## Limits and scaling of the element-potential equations

### Equilibrium conditions

Consider an ideal gas and pure condensed phases in a closed system at temperature $T$ and pressure $P$, holding $b_j$ moles of element $j$. Gas species $i$ contains $a_{ij}$ atoms of $j$, and a formula unit of condensed phase $c$ contains $a_{cj}$. With amounts $n$, gas mole fractions $x_i$ and $p=P/P^\circ$,

$$G=\sum_i n_i\,(g_i+RT\ln x_i)+\sum_c n_c g_c,\qquad g_i=g_i^\circ+RT\ln p .$$

We take the $g_c$ independent of pressure, and suppose that a gas is present and that each gas species can form. Then $n_i>0$, because the slope of $n\ln n$ tends to $-\infty$ at zero. Since $G$ is convex and the element balances are linear, the Karush–Kuhn–Tucker conditions locate the minimum. With one multiplier $\lambda_j$ per balance, the element potential, and $\partial G/\partial n_i=g_i+RT\ln x_i$, they read

$$x_i=\exp\frac{\sum_j a_{ij}\lambda_j-g_i}{RT},\qquad g_c\ge\sum_j a_{cj}\lambda_j , \tag{1}$$

with equality for each condensed phase present. Multiplying each chemical potential by its amount and adding gives

$$G_{\min}=\sum_j b_j\lambda_j . \tag{2}$$

### The model and its dimensionless groups

Let excess SiC equilibrate with a feed of H₂ and HCl whose HCl mole fraction is $f$, at $T=$ 1800 K and $P=$ 10 kPa, with $P^\circ=$ 100 kPa. The model admits the gases H₂, HCl, SiCl₂, CH₄ and C₂H₂ and the condensed phases SiC, silicon and graphite. The elements in their standard states have zero Gibbs energy. The assumed Gibbs energies of formation, in kJ/mol, are −55 for SiC, −105 for HCl, −230 for SiCl₂, 110 for CH₄ and 130 for C₂H₂. All numbers below belong to this model.

Energies enter (1) divided by $RT$. Adding $\sum_j a_{ij}\delta_j$ to every species' Gibbs energy, gaseous or condensed, shifts $\lambda_j$ by $\delta_j$ and leaves the composition unchanged. Eight species and four elements therefore leave four constants $K=\exp(-\Delta G^\circ/RT)$:

| Reaction | Constant | Value |
|---|---|---|
| SiC + 2 HCl ⇌ SiCl₂ + H₂ + C | $K_S$ | 0.0965 |
| C + 2 H₂ ⇌ CH₄ | $K_M$ | 6.43 × 10⁻⁴ |
| 2 C + H₂ ⇌ C₂H₂ | $K_A$ | 1.69 × 10⁻⁴ |
| SiC ⇌ Si + C | $K_D$ | 0.0253 |

The second reaction changes the number of gas molecules and the others conserve it. Neither the size of the system nor the excess of SiC affects the gas, so its composition depends on five groups: $K_S$, $K_Mp$, $K_A$, $K_D$ and $f$.

Write $h$, $y$, $w$, $m$, $q$ for the mole fractions of H₂, HCl, SiCl₂, CH₄, C₂H₂, and $z=\exp(\lambda_{\rm C}/RT)$ for the carbon activity. Equation (1) for H₂, HCl and SiC gives

$$\lambda_{\rm H}=\tfrac12RT\ln(ph),\quad \lambda_{\rm Cl}=g^\circ_{\rm HCl}+RT\ln(py)-\lambda_{\rm H},\quad \lambda_{\rm Si}=g_{\rm SiC}-RT\ln z .$$

For the remaining species it gives

$$w=\frac{K_Sy^2}{hz},\qquad m=K_Mp\,h^2z,\qquad q=K_Ahz^2,\qquad K_D\le z\le1 . \tag{3}$$

Silicon can be present at $z=K_D$ and graphite at $z=1$. Each feed molecule carries two atoms of H or Cl, and a mole of equilibrium gas carries $2(1+m)$ moles of them. Normalisation and the chlorine balance thus become

$$h+y+w+m+q=1,\qquad y+2w=(1+m)f . \tag{4}$$

In the expansions below, $h$, $y$ and $m$ denote equilibrium values that satisfy (4).

### Congruent etching

When SiC is the sole condensed phase, silicon and carbon enter the gas equally: $w=m+2q$. Introduce $u=2q/m$, the ratio of the carbon carried by acetylene to that carried by methane, so that $u=z/z_*$ with $z_*=K_Mph/2K_A$. The balance reduces to

$$u^2+u^3=\eta,\qquad \frac{w}{w_*}=u+u^2, \tag{5}$$

$$\eta=\frac{4K_SK_A^2\,y^2}{(K_Mp)^3h^5},\qquad w_*=\frac{(K_Mp)^2h^3}{2K_A}.$$

At given $h$ and $T$, the scaled silicon content $w/w_*$ depends on chlorine and pressure through $y^2/p^3$. Equation (5) can be rearranged as

$$\frac{w}{w_*}=\eta^{1/2}(1+u)^{1/2}=\eta^{2/3}(1+1/u)^{1/3}. \tag{6}$$

**Small $\eta$ (little chlorine or high pressure).** Here $u=\eta^{1/2}+O(\eta)$ and methane carries most of the carbon. The first form of (6) gives

$$w=y\,(K_SK_Mph)^{1/2}\left[1+\tfrac12\eta^{1/2}+O(\eta)\right]. \tag{7}$$

**Large $\eta$ (much chlorine or low pressure).** Here $u=\eta^{1/3}+O(1)$ and acetylene carries most of the carbon. The second form gives

$$w=\left(\frac{2K_AK_S^2\,y^4}{h}\right)^{1/3}\left[1+\tfrac13\eta^{-1/3}+O(\eta^{-2/3})\right]. \tag{8}$$

The leading terms cross at $\eta=1$, which in the model is $y/h^{5/2}=$ 0.00491. There $w$ exceeds both by the factor 1.32. The two correction factors in (6) are monotonic in $u$, so this is the largest factor by which $w$ exceeds the greater leading term. The two carriers hold equal carbon at $u=1$, or $\eta=2$.

For the passage between the regimes, let $\theta=u/(1+u)$. Differentiating $w=K_Sy^2/hz$ and $w=m+2q$ at fixed $h$ and eliminating $d\ln z$ gives

$$(2+\theta)\,d\ln w=(1+\theta)\,d\ln(K_Sy^2)+(1-\theta)\,d\ln(K_Mp)+\theta\,d\ln K_A .$$

As $\theta$ goes from 0 to 1, the order in HCl rises from 1 to 4/3 and the order in pressure falls from 1/2 to 0. By the van 't Hoff equation, the apparent enthalpy $-R\,\partial\ln w/\partial(1/T)$ at fixed $y$, $h$ and $p$ moves from $(\Delta H_S+\Delta H_M)/2$ to $(2\Delta H_S+\Delta H_A)/3$, where the $\Delta H$ are the standard enthalpies of the tabulated reactions.

### Edges of the single-phase window

Congruent etching ends when $z$ reaches a bound $z_b$, equal to $K_D$ or 1. Solving $w=m+2q$ for $y$ there gives

$$y_b=hz_b\left(\frac{K_Mph+2K_Az_b}{K_S}\right)^{1/2}. \tag{9}$$

Its low- and high-pressure expansions are

$$y_b\simeq h\left(\frac{2K_Az_b^3}{K_S}\right)^{1/2}\left(1+\frac{z_*}{2z_b}\right)\qquad(z_*\ll z_b),$$

$$y_b\simeq hz_b\left(\frac{K_Mph}{K_S}\right)^{1/2}\left(1+\frac{z_b}{2z_*}\right)\qquad(z_*\gg z_b).$$

The crossover $z_*=z_b$ lies at the hydrogen partial pressure $hP=2K_Az_bP^\circ/K_M$. This is 1.33 kPa for the silicon edge and 52.6 kPa for the graphite edge. The model's hydrogen pressure at both edges lies between these values, so methane dominates at one edge and acetylene at the other.

Compared at equal $h$, the ratio of the two edge values of $y$ falls from $K_D^{-3/2}=$ 248 at low pressure to $K_D^{-1}=$ 39.4 at high pressure. The window closes as $K_D\to1$.

### Beyond the edges

A second condensed phase fixes $z=z_b$ and replaces the condition $w=m+2q$. Per mole of gas, $m+2q-w$ moles of silicon or $w-m-2q$ moles of graphite remain behind. By (3), $w$ is now of second order in $y$ and independent of pressure at fixed $h$.

Put $\varphi=(1+m)f$, and let $\chi=2w/\varphi$ be the fraction of the chlorine bound in SiCl₂. Equations (3) and (4) give

$$\chi=\varepsilon(1-\chi)^2,\qquad \varepsilon=\frac{2K_S\varphi}{hz},\qquad \chi=1-\frac{2}{1+\sqrt{1+4\varepsilon}} . \tag{10}$$

For small $\varepsilon$, $\chi=\varepsilon-2\varepsilon^2+O(\varepsilon^3)$, so $w\propto f^2$ as $f\to0$. For large $\varepsilon$, $\chi=1-\varepsilon^{-1/2}+O(\varepsilon^{-1})$, and the chlorine supply limits $w$ to $\varphi/2$. The leading terms cross at $\varepsilon=1$.

### Numbers for the model

With $w=m+2q$ and (9), the sum in (4) increases with $h$, so each edge corresponds to a single feed. The table solves (3) and (4) without expansion.

| State | $f$ | $h$ | $z$ | $w$ | $m+2q$ | $u$ | $\varepsilon$ |
|---|---|---|---|---|---|---|---|
| SiC + Si | 0.0001 | 0.9999 | 0.0253 | 3.80 × 10⁻⁸ | 1.85 × 10⁻⁶ | 0.133 | 7.61 × 10⁻⁴ |
| Silicon edge | 7.00 × 10⁻⁴ | 0.9993 | 0.0253 | 1.84 × 10⁻⁶ | 1.84 × 10⁻⁶ | 0.133 | 0.00533 |
| Equal carriers | 0.00687 | 0.9931 | 0.189 | 2.40 × 10⁻⁵ | 2.40 × 10⁻⁵ | 1 | 0.00707 |
| Graphite edge | 0.0611 | 0.9391 | 1 | 3.74 × 10⁻⁴ | 3.74 × 10⁻⁴ | 5.60 | 0.0125 |
| SiC + graphite | 1 | 0.1916 | 1 | 0.192 | 6.71 × 10⁻⁵ | 27.4 | 1.01 |

The sign of $w-m-2q$ in the outer rows shows that silicon condenses below the window and graphite above it. The window spans a factor 87.3 in $f$. Pure HCl brings the system to the crossover of (10), with $\chi=$ 0.383.

The silicon and carbon contents of the gas, $w$ and $m+2q$, are plotted against $f$ at $T=$ 1800 K and $P=$ 10 kPa, using $h\simeq1-f$ and $1+m\simeq1$ up to the graphite edge. The curves coincide in the congruent window, from $f=$ 7.00 × 10⁻⁴ to 0.0611. Below it the carbon content is nearly constant while $w$ varies as $f^2$, and above it $w$ climbs steeply while the carbon content falls as hydrogen becomes scarce.

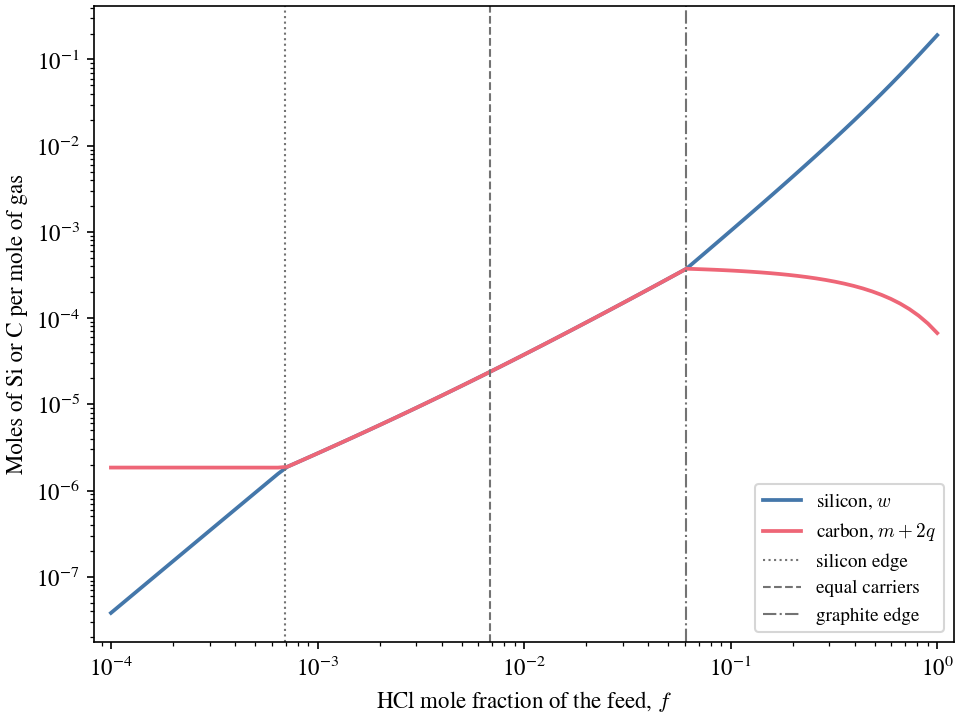

At the silicon edge $\eta=$ 0.0201, and (7) gives 0.939 times the true $w$ at leading order and 1.006 times it with the correction. At the graphite edge $\eta=$ 207, and the corresponding ratios for (8) are 0.947 and 1.00005.

In the equal-carrier state the potentials $\lambda_{\rm H}$, $\lambda_{\rm Cl}$, $\lambda_{\rm C}$ and $\lambda_{\rm Si}$ are -17.3, -196.8, -24.9 and -30.1 kJ/mol. One mole of feed with one mole of SiC has $b_{\rm H}=2-f$, $b_{\rm Cl}=f$ and $b_{\rm C}=b_{\rm Si}=1$ in moles, for which (2) gives $G_{\min}=$ -90.8 kJ.